\section*{Form and number of the three-body operators in $l^n$}

\subsection*{Premises}

I take $n$ electrons in one shell with $l=2$ or $3$, starting from a nonrelativistic central field. Closed shells are inert and supply a scalar one-electron potential. I treat the residual Coulomb interaction to second order through a configuration $l^{n-1}l'$, where $l'$ labels an empty shell, with a single excitation energy $\Delta>0$.

I write $[k]=2k+1$ and define unit tensors by
\begin{equation}
\langle lm|w^k_q|l'm'\rangle=(-1)^{l-m}\begin{pmatrix}l&k&l'\\-m&q&m'\end{pmatrix}.
\end{equation}
The tensor $\bar w^k$ has the two shells interchanged, and $u^k$ has both states in the shell $l$. By two-body parameters I mean the coefficients of
\begin{equation}
U_k=\sum_{i<j}u^k(i)\cdot u^k(j),\qquad u^k(i)\cdot u^k(j)=\sum_q(-1)^q\,u^k_q(i)\,u^k_{-q}(j),
\end{equation}
with $k=0,\dots,2l$. The matrices $u^k_q$ are mutually orthogonal, so the $U_k$ are independent and can reproduce any energies of the $2l+1$ terms of $l^2$.

\subsection*{The second-order operator}

In the multipole expansion, the part of the repulsion that returns electron $i$ from $l'$ to $l$ and leaves its partner $h$ in the shell is $\sum_kX_k\,u^k(h)\cdot w^k(i)$, where
\begin{equation}
X_k=\langle l\|C^k\|l\rangle\langle l\|C^k\|l'\rangle R^k,\qquad
\langle l\|C^k\|l'\rangle=(-1)^l\sqrt{[l][l']}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix},
\end{equation}
and $R^k$ is the Slater integral $R^k(ll,ll')$. The first factor forces $k$ to be even and at most $2l$. The second then forces $l'$ to have the parity of $l$, so the excitation step carries the same $X_k$, with $\bar w^k$ in place of $w^k$.

The electron that is excited must be the one that returns. If it has the same partner in both steps, or if a one-electron potential acts in either step, at most two electrons take part and the term goes into the two-body parameters. What remains is
\begin{equation}
H_3=-\frac1\Delta\sum_{k,k''}X_kX_{k''}{\sum_{h,i,j}}'\,\bigl[u^k(h)\cdot w^k(i)\bigr]\bigl[u^{k''}(j)\cdot\bar w^{k''}(i)\bigr],
\end{equation}
where the prime requires three distinct electrons.

The product on electron $i$ acts within the shell $l$. The Clebsch--Gordan series and the formula for the reduced element of a coupled product give, for even $k$ and $k''$,
\begin{equation}\label{eq:product}
(-1)^{q+q''}w^k_{-q}\bar w^{k''}_{-q''}=\sum_{k',q'}(-1)^{k'}[k']
\begin{Bmatrix}k&k''&k'\\l&l&l'\end{Bmatrix}
\begin{pmatrix}k&k'&k''\\q&q'&q''\end{pmatrix}u^{k'}_{q'}.
\end{equation}
I therefore define the triple product
\begin{equation}
V(kk'k'')={\sum_{h,i,j}}'\sum_{q,q',q''}\begin{pmatrix}k&k'&k''\\q&q'&q''\end{pmatrix}u^k_q(h)\,u^{k'}_{q'}(i)\,u^{k''}_{q''}(j).
\end{equation}
Relabelling $h\leftrightarrow j$ gives $V(k''k'k)=(-1)^{k'}V(kk'k'')$, whereas $X_kX_{k''}$ and the $6j$ symbol are symmetric in $k$ and $k''$. Odd $k'$ thus cancel:
\begin{equation}\label{eq:H3}
H_3=-\frac1\Delta\sum_{k,k',k''\ \mathrm{even}}[k']\,X_kX_{k''}\begin{Bmatrix}k&k''&k'\\l&l&l'\end{Bmatrix}V(kk'k'').
\end{equation}
With even ranks the $3j$ symbol is symmetric in its columns, so $V$ depends on the unordered triad. It vanishes for $n<3$, because the primed sum is then empty.

\subsection*{The triads}

Since $u^0=[l]^{-1/2}$, a triad containing a zero rank is a two-body operator at fixed $n$:
\begin{equation}
V(k0k)=\frac{2(n-2)}{\sqrt{[k][l]}}\,U_k.
\end{equation}
For $f$ electrons the ranks $2,4,6$ form ten unordered triads, of which $(226)$ violates the triangle condition. Nine remain:
\begin{equation}
(222),\ (224),\ (244),\ (246),\ (266),\ (444),\ (446),\ (466),\ (666).
\end{equation}
For $d$ electrons there are four: $(222)$, $(224)$, $(244)$, $(444)$. I call their real span $\mathcal T$. On unrestricted orbital product states these operators are independent, by the orthogonality of the $u^k_q$. I call an element of $\mathcal T$ redundant if it equals a two-body operator on the antisymmetric three-electron states.

\subsection*{Adding and removing an electron}

Let $c_\nu$ annihilate an electron in one of the $\Omega=4l+2$ spin orbitals. For an operator $B$ on $n$-electron states I define
\begin{equation}
\mathcal LB=\sum_\nu c_\nu^\dagger Bc_\nu,\qquad \mathcal DB=\sum_\nu c_\nu Bc_\nu^\dagger,
\end{equation}
which act on $n+1$ and $n-1$ electrons. The two maps are adjoint in the trace inner product. For a two-electron $B$, $\mathcal LB$ is $B$ summed over the three pairs. Summed in turn over all triples of $l^n$, it counts each pair $n-2$ times, so a redundant operator is absorbed by the two-body parameters at every fixed $n$.

Using $c_\mu c_\nu^\dagger=\delta_{\mu\nu}-c_\nu^\dagger c_\mu$ on both sides of $B$, I find
\begin{equation}\label{eq:comm}
\mathcal{DL}B-\mathcal{LD}B=(\Omega-2n)B.
\end{equation}
For $n=2$ this gives $\|\mathcal LB\|^2=\|\mathcal DB\|^2+(\Omega-4)\|B\|^2$. Hence $\mathcal LB=0$ implies $B=0$.

\subsection*{Counting the redundant combinations}

In a real orbital basis the even-rank $u^k_q$ span the symmetric matrices and the odd-rank ones the antisymmetric matrices. I write a three-electron operator as a tensor $O_{a_1b_1,a_2b_2,a_3b_3}$, with row indices $a_i$ and column indices $b_i$. Three ranks couple to a scalar in at most one way. The even triads, zero ranks included, are therefore a basis of the rotationally invariant tensors that are symmetric within each pair $a_ib_i$ and under permutations of the pairs.

Suppose $O\in\mathcal T$ is redundant, so that $Z=O-(B_{12}+B_{13}+B_{23})$ vanishes on three-electron states, with $B$ a combination of the $U_k$. With spin $1/2$, these states contain the orbital symmetries $[111]$ and $[21]$, but not the symmetric one, $[3]$. As $Z$ commutes with electron permutations, it vanishes on them precisely when it is confined to the symmetric block. This means that $Z$ is symmetric in the $a_i$ and, separately, in the $b_i$.

First I show that $B$ has no odd ranks. Antisymmetrising $Z$ over any three indices gives zero, since two of the three belong to the same symmetric set. This property passes to sums of index-permuted copies of $Z$, and so to the part of $Z$ that is odd in each of the first two pairs, namely $-B^{\mathrm{odd}}_{a_1b_1,a_2b_2}\delta_{a_3b_3}$. I antisymmetrise this over $a_1,b_1,a_3$ and choose $a_3=b_3$ different from $a_1$ and $b_1$, which is possible since $[l]\ge3$. The result is $B^{\mathrm{odd}}=0$.

Consequently $Z$ is also symmetric under $a_1\leftrightarrow b_1$. Together with the permutations of the $a_i$ and of the $b_i$, this exchange generates all permutations of six indices, so $Z$ is totally symmetric. Conversely, every totally symmetric invariant $Z$ vanishes on three-electron states, and its component in $\mathcal T$ is redundant. That component determines $Z$: if it is zero, then $\mathcal LB=0$ and $B=0$. The redundant subspace $\mathcal R$ thus has dimension $s_6$, where $s_p$ counts the totally symmetric invariants of order $p$.

Now $s_p$ is the number of multisets of $p$ values of $m$ with sum $0$, minus the number with sum $1$. These are the coefficients of $x^{pl}$ and $x^{pl+1}$ in the Gaussian polynomial
\begin{equation}
\prod_{j=1}^{p}\frac{1-x^{2l+j}}{1-x^j}.
\end{equation}
Expanding it gives
\begin{align}
l=3:&\quad s_6=58-55=3,\qquad s_4=18-16=2,\\
l=2:&\quad s_6=18-16=2,\qquad s_4=8-7=1.
\end{align}
So $9-3=6$ three-body parameters suffice for $f^n$, and $4-2=2$ for $d^n$.

A redundant operator vanishes outright when $B=0$, that is, when $Z$ is traceless. The trace maps the symmetric invariants of order six onto those of order four, so there are $s_6-s_4=1$ such combinations in either shell.

\subsection*{Particles and holes}

In first quantisation $\mathcal DO=\mathrm{Tr}_3[O(1-P_{13}-P_{23})]$, where $P_{ij}$ exchanges space and spin. For nonzero ranks the direct term vanishes, because $u^k_q$ is traceless. Each exchange term multiplies two of the tensors on one electron. Equation~\eqref{eq:product} with $l'=l$ and the orthogonality of $3j$ symbols give
\begin{equation}
\sum_{q,q''}\begin{pmatrix}k&k'&k''\\q&q'&q''\end{pmatrix}u^k_qu^{k''}_{q''}=(-1)^{q'}W_{kk'k''}\,u^{k'}_{-q'},\qquad
W_{kk'k''}=\begin{Bmatrix}k&k'&k''\\l&l&l\end{Bmatrix}.
\end{equation}
There are two exchanges, and for each of them a given rank stays on the spectator in two of the six orderings. Therefore
\begin{equation}\label{eq:contract}
\mathcal DV(kk'k'')=-4W_{kk'k''}\,(U_k+U_{k'}+U_{k''}).
\end{equation}
The symbols $W_{kkk}$ are nonzero in both shells, so $\mathcal D$ maps $\mathcal T$ onto the $l$-dimensional span of $U_2,\dots,U_{2l}$. Its kernel $\mathcal K$ has dimension $6$ for $f$ and $2$ for $d$.

An operator in both $\mathcal K$ and $\mathcal R$ obeys $\|\mathcal LB\|^2=\langle B,\mathcal{DL}B\rangle=0$, so the intersection is the single vanishing combination. Then $\mathcal K+\mathcal R$ has dimension $8$ for $f$ and $3$ for $d$, which leaves one further direction in each shell.

For $f^n$ I attach Judd's labels to this decomposition. The vanishing combination is $t_9$. With it, $t_1$ and $t_5$ complete a basis of $\mathcal R$, and $t_3,t_4,t_6,t_7,t_8$ complete a basis of $\mathcal K$. The further direction is $t_2$. For any such choice of bases, up to two-body terms,
\begin{equation}
H_3=T_2t_2+T_3t_3+T_4t_4+T_6t_6+T_7t_7+T_8t_8.
\end{equation}

The exchange $c_\nu\leftrightarrow c_\nu^\dagger$ in the real basis maps $l^n$ onto $l^{\Omega-n}$. It leaves the orbital momentum unchanged and rotates the spin by $\pi$, so it preserves the term labels. For a real symmetric $O$, restoring normal order by Wick's theorem gives
\begin{equation}
O(l^{\Omega-n})=-O(l^n)+(\mathcal DO)(l^n)-\tfrac12(\mathcal D^2O)(l^n)+\tfrac16\mathcal D^3O,
\end{equation}
with each operator summed over its triples, pairs or single electrons. Since $\mathcal D^2O$ is a one-electron scalar, the last two contributions shift all terms equally.

The operators $t_3,t_4,t_6,t_7,t_8$ have $\mathcal DO=0$. They change sign between $f^n$ and $f^{14-n}$ and vanish for fewer than three holes. For $t_2$, which lies outside $\mathcal K+\mathcal R$, $\mathcal Dt_2$ is a nonzero combination of $U_2,U_4,U_6$, whichever element of $\mathcal R$ I add. Thus $t_2$ vanishes in $f^2$ but splits the terms of $f^{12}$: it has no particle--hole symmetry.

\subsection*{Illustration: Pr$^{2+}$ $4f^3$}

I model the free ion with the excitation $4f\to5f$, so that $l'=l=3$, and express energies as wavenumbers. I assume $R^2=15000$, $R^4=10000$, $R^6=7000$ and $\Delta=150000$, all in cm$^{-1}$; the results belong to this model. The integral $R^0$ enters through triads with a zero rank, which I leave in the two-body parameters. The rest of Eq.~\eqref{eq:H3} is $H=\sum\tau_{kk'k''}V(kk'k'')$ over the nine triads, where $\tau$ collects the distinct orderings.

The $^4I$ state with $M_L=6$, $M_S=3/2$ is the single determinant with $m=1,2,3$ and all spins up. With $u^k_{ab}=\langle la|u^k_{a-b}|lb\rangle$, the Levi-Civita symbol $\epsilon$, and indices now running over these three values of $m$,
\begin{align}
\langle V\rangle&=\sum_{a_i,b_i}\epsilon_{a_1a_2a_3}\epsilon_{b_1b_2b_3}\begin{pmatrix}k&k'&k''\\a_1-b_1&a_2-b_2&a_3-b_3\end{pmatrix}u^k_{a_1b_1}u^{k'}_{a_2b_2}u^{k''}_{a_3b_3},\\
\langle U_k\rangle&=\sum_{a<b}\bigl[u^k_{aa}u^k_{bb}-(u^k_{ab})^2\bigr].
\end{align}

\begin{center}
\begin{tabular}{crrr}
triad & $W$ & $\tau$ (cm$^{-1}$) & $\langle V\rangle$\\
\hline
(222) & $-0.0642$ & $1677$ & $-0.02499$\\
(224) & $0.0706$ & $-5000$ & $0.02538$\\
(244) & $0.0124$ & $-599$ & $0.00849$\\
(246) & $0.0269$ & $-2950$ & $0.00098$\\
(266) & $0.0853$ & $-5102$ & $0.00188$\\
(444) & $-0.0598$ & $582$ & $-0.01240$\\
(446) & $0.0665$ & $-2095$ & $0.00328$\\
(466) & $0.0490$ & $-1618$ & $-0.00109$\\
(666) & $0.0137$ & $-155$ & $0.00025$
\end{tabular}
\end{center}

The nine triads shift $^4I$ by $\sum\tau\langle V\rangle=-198.7$ cm$^{-1}$.

To separate the two-body content I write $H=H'+\mathcal LB$ with $\mathcal DH'=0$, which makes $H'$ orthogonal to every two-body operator. Equation~\eqref{eq:contract} gives $\mathcal DH=\sum_kd_kU_k$, with $d_2=6205$, $d_4=3639$ and $d_6=5018$ cm$^{-1}$. By Eq.~\eqref{eq:comm}, $B$ must solve $10B+\mathcal{LD}B=\mathcal DH$. On one electron $\mathcal DU_k=-u^k\cdot u^k=-1/7$ and $\mathcal D1=13$, while on two electrons $\mathcal L1=2$. Substitution then confirms the solution
\begin{equation}
B=\frac1{10}\sum_{k=2,4,6}d_k\Bigl(U_k+\frac1{126}\Bigr),\qquad
\langle\mathcal LB\rangle=\frac1{10}\sum_{k=2,4,6}d_k\Bigl(\langle U_k\rangle+\frac1{42}\Bigr).
\end{equation}
Of the $^4I$ shift produced by the nine triads in this model, $-106.9$ cm$^{-1}$ is absorbed by the two-body parameters, and $-91.8$ cm$^{-1}$ comes from the three-body remainder $H'$.

The shift of $^4I$ and its two parts are plotted against $R^2$, with $R^4=10000$, $R^6=7000$ and $\Delta=150000$ cm$^{-1}$ held fixed. The two-body part accounts for most of the shift at small $R^2$, but the three-body remainder has the larger quadratic term in $R^2$. The two parts are comparable at the assumed $R^2=15000$ cm$^{-1}$, and the remainder is the larger in magnitude at the upper end of the range.

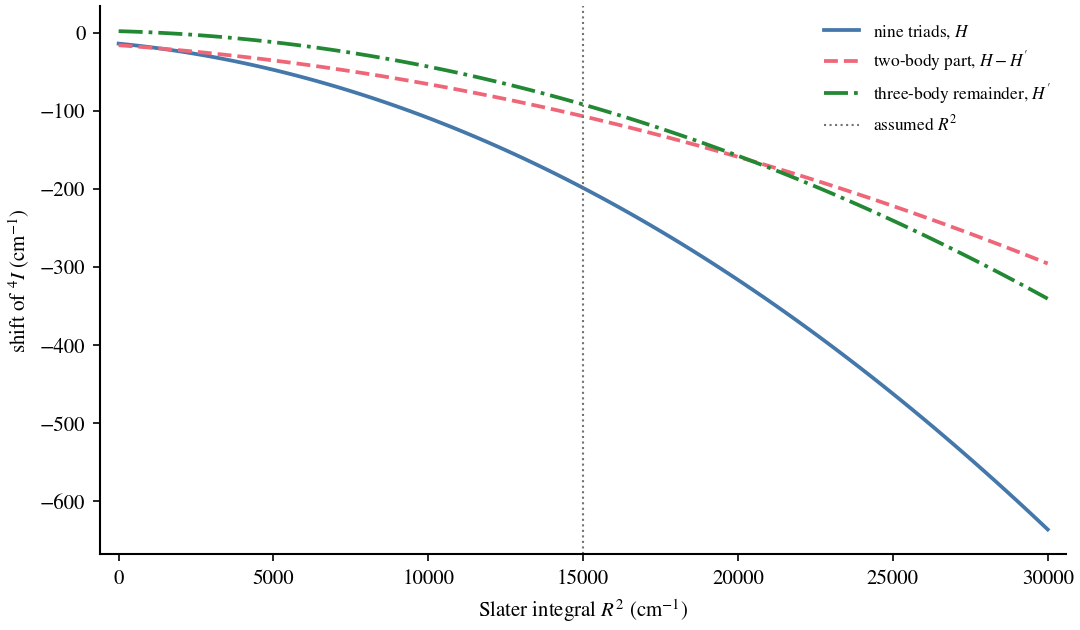

